# Partial-wave renormalisation: how do I get a finite self-energy, with an error bar, from two divergent series?

## Question

I have the photon-multipole terms of the first-order self-energy of the 1s state of Sn$^{49+}$ ($Z$ = 50, point nucleus). $B_l$ belongs to the bound electron and $M_l$ to the mass counterterm. The values are made for the exercise, and each is rounded to 0.0001 eV.

| $l$ | $B_l$ (eV) | $M_l$ (eV) | $d_l=B_l-M_l$ (eV) |
|---|---|---|---|
| 10 | 149.5754 | 149.3856 | 0.1898 |
| 15 | 103.9616 | 103.9001 | 0.0615 |
| 20 | 79.5085 | 79.4815 | 0.0270 |
| 25 | 64.2881 | 64.2740 | 0.0141 |
| 30 | 53.9251 | 53.9168 | 0.0083 |

The differences of the rounded entries for all $l$ from 0 to $L$ = 30 add up to $\Delta_L$ = 39.0961 eV.

Both $B_l$ and $M_l$ seem to fall like $1/l$, so neither can be summed. Why should the sum of their differences converge? Can I recover the two $1/l$ coefficients from the table? And what are the complete sum and its uncertainty?

## Answer

The $1/l$ term comes from short distances. The potential affects its coefficient only through the 1s expectation value of the Dirac matrix $\beta$, which is the same in both series. I derive this first, because it fixes the leading term of the model fitted to your table.

### Definitions

Take $\hbar=c=1$, electron mass $m$, fine-structure constant $\alpha$ and Feynman gauge. The nucleus is a fixed point charge, $V=-Z\alpha/r$ with $Z\alpha<1$. We work to first order in $\alpha$ and make no expansion in $Z\alpha$.

Use imaginary time, $x=(\mathbf x,\tau)$, so that a state of energy $E$ varies as $e^{-E\tau}$. From the Dirac matrices $\beta$ and $\alpha_j$ form $\gamma_4=\beta$ and $\gamma_j=-i\beta\alpha_j$, which obey $\{\gamma_\mu,\gamma_\nu\}=2\delta_{\mu\nu}$. The Dirac equation reads

$$(\gamma_\mu\nabla_\mu+m)\psi=0,\qquad \nabla_4=\partial_\tau+V,\quad \nabla_j=\partial_j .$$

Let $G(x,x')$ be the Green function of this operator. The photon propagator is $\delta_{\mu\nu}D$, with $D=1/(4\pi^2s^2)$ and $s=x-x'$. Heine's expansion in Legendre functions splits it into multipoles, $D=\sum_l D_l$:

$$D_l=\frac{2l+1}{8\pi^2rr'}\,P_l(\cos\theta)\,Q_l\!\left(1+\frac{\rho^2}{2rr'}\right),\qquad \rho^2=(\tau-\tau')^2+(r-r')^2 .$$

Here $\theta$ is the angle between $\mathbf x$ and $\mathbf x'$. The self-energy operator of one multipole is

$$(\Sigma_l\psi)(x)=4\pi\alpha\,\beta\int d^4x'\,D_l\,\gamma_\mu G(x,x')\gamma_\mu\,\psi(x'),$$

taken at $\tau=0$ and continued analytically in $E$ where the time integral requires it. The bound term is $B_l=\langle 1s|\Sigma_l|1s\rangle$.

For the counterterm, let $\Sigma_l^0$ be the same operator with $V=0$. Let $|\mathbf p\eta\rangle$ be the free plane-wave spinors, each with its on-shell energy, where $\eta$ covers both spins and both signs of the energy. With a covariant regulator, the complete free operator acts on each of them as $\delta m\,\beta$, where $\delta m$ is the free mass shift. By completeness, the multipole terms of the counterterm $\delta m\langle\beta\rangle$ are

$$M_l=\operatorname{Re}\sum_\eta\int d^3p\;\langle 1s|\Sigma_l^0|\mathbf p\eta\rangle\langle\mathbf p\eta|1s\rangle .$$

A single $D_l$ is not translation invariant, so $\Sigma_l^0$ is not diagonal in momentum, and the whole 1s state has to be kept on the left. Partial-wave renormalisation removes the regulator in each term and defines

$$\Delta E=\sum_{l=0}^\infty(B_l-M_l).$$

### Each term is ultraviolet finite

$D_l$ is smooth in $\theta$ and has a logarithmic singularity at $\rho=0$. The Green function grows as $s^{-3}$, and integration over the two angles leaves at most $1/\rho$. The remaining integral near coincidence is bounded by a multiple of $\int\rho\,d\rho\,|\ln\rho|/\rho$, which converges. This holds with or without $V$.

### Both series have the same leading term

Put $\lambda=l+\tfrac12$ and $q=\lambda/r$. At large $l$, the function $Q_l$ confines $\rho$ to distances of order $r/\lambda$. The oscillating $P_l$ selects the singular part of $G$ at transverse separations $s_\perp=r\theta$ of the same order. There the Legendre functions go over into Bessel functions:

$$D_l\simeq\frac{\lambda}{4\pi^2r^2}J_0(qs_\perp)K_0(q\rho),\qquad \int d^2s_\perp\,J_0(qs_\perp)\,D=\frac{K_0(q\rho)}{2\pi}.$$

We can therefore expand in $s$. I take as a premise that this expansion may be integrated term by term over $\mathbf x$ and $\mathbf p$.

At short distance,

$$G=U\,(m-\gamma_\nu\partial_\nu)D+O(s^{-1}),$$

where $U=\exp(-\int V d\tau)$ is taken along the straight line from $x'$ to $x$. This factor makes the Taylor expansion of the state covariant: $U\psi(x')=\psi(x)-s_\nu\nabla_\nu\psi(x)+O(s^2)$. With $\gamma_\mu\gamma_\mu=4$ and $\gamma_\mu\gamma_\nu\gamma_\mu=-2\gamma_\nu$,

$$\gamma_\mu G\gamma_\mu\psi(x')=\Big[2\gamma_\mu\partial_\mu D+4mD-2\gamma_\mu(\partial_\mu D)\,s_\nu\nabla_\nu\Big]\psi(x)+O(s^{-1}).$$

Each of the three terms must now be integrated against $D_l$.

**First term.** The vector $\int d^4x'\,D_l\,\partial_\mu D$ points along the radius, by time reflection and by rotation about $\mathbf x$. Its contribution is a weighted integral of the radial current $\psi^\dagger\alpha_r\psi$, which vanishes in the 1s state. In $M_l$ the momentum integral rebuilds the same state, so the contribution vanishes there too.

**Second term.** With $\int_0^\infty uK_0^2(u)\,du=\tfrac12$,

$$I_l=\int d^4x'\,D_lD\simeq\frac{\lambda}{8\pi^3r^2}\int d^2\rho\,K_0^2(q\rho)=\frac{1}{8\pi^2\lambda}.$$

The radius has dropped out.

**Third term.** We need $T_{\mu\nu}=\int d^4x'\,D_l\,s_\nu\partial_\mu D$. Its trace is $-2I_l$, because $s_\mu\partial_\mu D=-2D$. The part of the trace in the $(\tau,r)$ plane contains

$$\int_0^\infty u^2K_0K_0'\,du=-\int_0^\infty uK_0^2\,du,$$

by partial integration, and so equals $-I_l$. The transverse plane supplies the other $-I_l$. Rotational symmetry within each plane then gives $T_{\mu\nu}\simeq-\tfrac12I_l\,\delta_{\mu\nu}$.

The second and third terms together yield

$$4\pi\alpha\,I_l\,\beta\,(4m+\gamma_\mu\nabla_\mu)\psi=\frac{3\alpha m}{2\pi\lambda}\,\beta\psi .$$

The last step uses $\gamma_\mu\nabla_\mu\psi=-m\psi$. The bound state satisfies this equation with the potential, and each plane wave satisfies it without. Both therefore get the same factor.

Every omitted term carries at least one more power of the separation, and hence of $1/\lambda$. The Hellmann–Feynman theorem, applied to $E_{1s}=m\sqrt{1-(Z\alpha)^2}$, gives $\langle\beta\rangle=\partial E_{1s}/\partial m$. The result is

$$\boxed{B_l=\frac{C}{\lambda}+O(\lambda^{-2}),\quad M_l=\frac{C}{\lambda}+O(\lambda^{-2}),\quad C=\frac{3\alpha m}{2\pi}\sqrt{1-(Z\alpha)^2}.}$$

Each series, cut at $L$, grows as $C\ln L$. The difference $d_l$ is $O(\lambda^{-2})$, so its sum converges. The subtraction has to be made at equal $l$: cutting the bound series at $\kappa L$ and the counterterm at $L$ shifts the limit by $C\ln\kappa$.

### Recovering the coefficients from the table

For $l\ge10$ I assume the model

$$X_l=\frac{C_X}{\lambda}+\frac{a_X}{\lambda^3}+\frac{b_X}{\lambda^5},\qquad X=B,\,M .$$

The first power is derived above, and the other two are an assumption. Leaving $C_B$ and $C_M$ free lets the data test the cancellation.

I also assume that the rounding errors are independent and uniformly distributed over one rounding step $h$. Each entry then has the standard deviation $\sigma=h/\sqrt{12}$ = 0.029 meV.

Collect the five entries of a column in a vector $y$ and the parameters in a vector $v$. Define $A_{ik}=\lambda_i^{-k}$, with $k$ running over the powers in the model. Minimising $|y-Av|^2$ gives

$$\hat v=N^{-1}A^{T}y,\qquad N=A^TA .$$

A data error $\delta y$ produces $\delta\hat v=N^{-1}A^T\delta y$. Since $\langle\delta y\,\delta y^T\rangle$ is $\sigma^2$ times the unit matrix,

$$\operatorname{Cov}(\hat v)=\sigma^2N^{-1}A^TAN^{-1}=\sigma^2N^{-1}.$$

With $\chi^2=|y-A\hat v|^2/\sigma^2$ and two degrees of freedom for each fit, your table gives:

| | $C_X$ (eV) | $a_X$ (eV) | $b_X$ (keV) | $\chi^2$ |
|---|---|---|---|---|
| bound | 1657.6927 | -12403.12 | 308.118 | 1.6 |
| counterterm | 1657.6922 | -12639.88 | 310.003 | 0.55 |
| standard deviation | 0.0010 | 0.48 | 0.042 | |

The two fits have independent errors, so their variances add in the difference:

$C_B-C_M$ = 0.0005 ± 0.0014 eV.

This is zero within one standard deviation. The boxed formula predicts $C$ = 1657.6930 eV, and both fitted values lie within two standard deviations of it.

Read backwards, the bound coefficient measures a property of the state, $\langle\beta\rangle=2\pi C_B/(3\alpha m)$. It gives 0.9310592 ± 0.0000006, to be compared with $\sqrt{1-(Z\alpha)^2}$ = 0.9310594.

### The renormalised sum

Any nonzero $C_B-C_M$ left in the fit would make the extrapolated sum diverge. We therefore impose the derived equality and fit the differences to

$$d_l=\frac{a}{\lambda^3}+\frac{b}{\lambda^5}.$$

The same formulas apply, with the standard deviation $\sigma_d=\sqrt2\,\sigma$ for each datum. They give

$a$ = 236.98 ± 0.23 eV and $b$ = -1.903 ± 0.027 keV.

The correlation coefficient is -0.981, and $\chi^2$ = 0.64 for three degrees of freedom.

The bound terms approach the derived $C/\lambda$, while the much smaller differences fall steeply along the fitted $a/\lambda^3+b/\lambda^5$. The plot shows both for $Z$ = 50 on logarithmic axes; the $M_l$ are left out because they would coincide with the $B_l$ on this scale. Beyond the line at $l=L$, the fitted curve supplies the terms that are missing from $\Delta_L$.

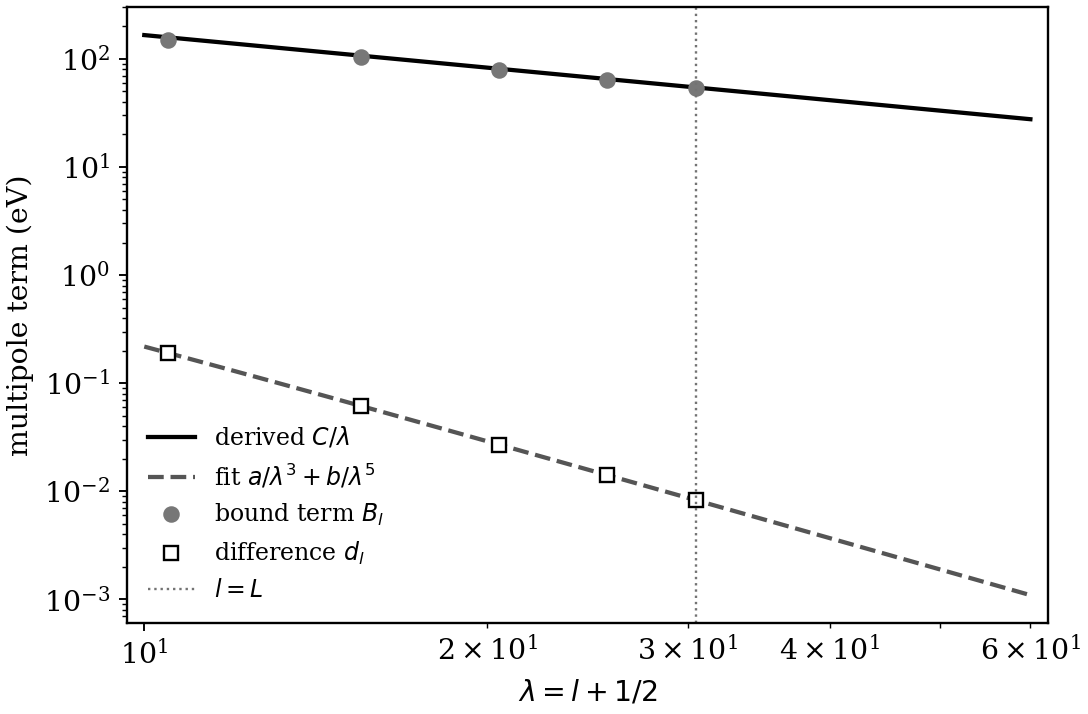

Each power sums beyond $L$ to a Hurwitz zeta function,

$$t_k=\sum_{l>L}\lambda^{-k}=\zeta\!\left(k,L+\tfrac32\right).$$

The missing tail is $at_3+bt_5$ = 0.12275 eV. Since the fitted parameters are linear in the data, so is the whole answer:

$$\Delta E=\Delta_L+t^T\hat v=\Delta_L+\sum_{i=1}^5w_i\,d_{l_i},\qquad w=AN^{-1}t .$$

| $l_i$ | 10 | 15 | 20 | 25 | 30 |
|---|---|---|---|---|---|
| $w_i$ | -0.341 | 2.222 | 1.326 | 0.778 | 0.484 |

### How the errors carry through

The five tabulated differences enter twice, once in $\Delta_L$ and once through the fit. Their errors therefore have the weights $1+w_i$, while each of the other $L-4$ terms has weight 1. Adding the squares,

$$\operatorname{Var}(\Delta E)=\sigma_d^2\Big[(L+1)+2\sum_iw_i+\sum_iw_i^2\Big].$$

The three parts of the bracket are:

- the rounding accumulated in the partial sum, $L+1$ = 31;
- twice the covariance of the partial sum with the tail, $2\sum_iw_i$ = 8.94;
- the variance of the tail, $\sum_iw_i^2=t^TN^{-1}t$ = 7.65, which includes the correlation of $a$ and $b$.

The accumulated rounding is the largest part. For the exercise's data and the assumed tail law,

**$\Delta E$ = 39.21885 ± 0.00028 eV.**

In the form $\Delta E=(\alpha/\pi)(Z\alpha)^4mF$, this is $F$ = 1.864310 ± 0.000013.

That error bar is conditional on the tail law. The derivation bounds $d_l$ by a multiple of $\lambda^{-2}$, whereas the model starts at $\lambda^{-3}$. To let the data decide, add a term $g/\lambda^2$, which means one more column in $A$ and the entry $t_2$ in $t$. The same formulas then give $g$ = 0.023 ± 0.067 eV, which is zero within one standard deviation, and

$\Delta E$ = 39.2193 ± 0.0015 eV.

The central value moves by less than this new uncertainty. The uncertainty itself is 5.3 times as large as before, because the five data must now also fix the most slowly decaying part of the tail.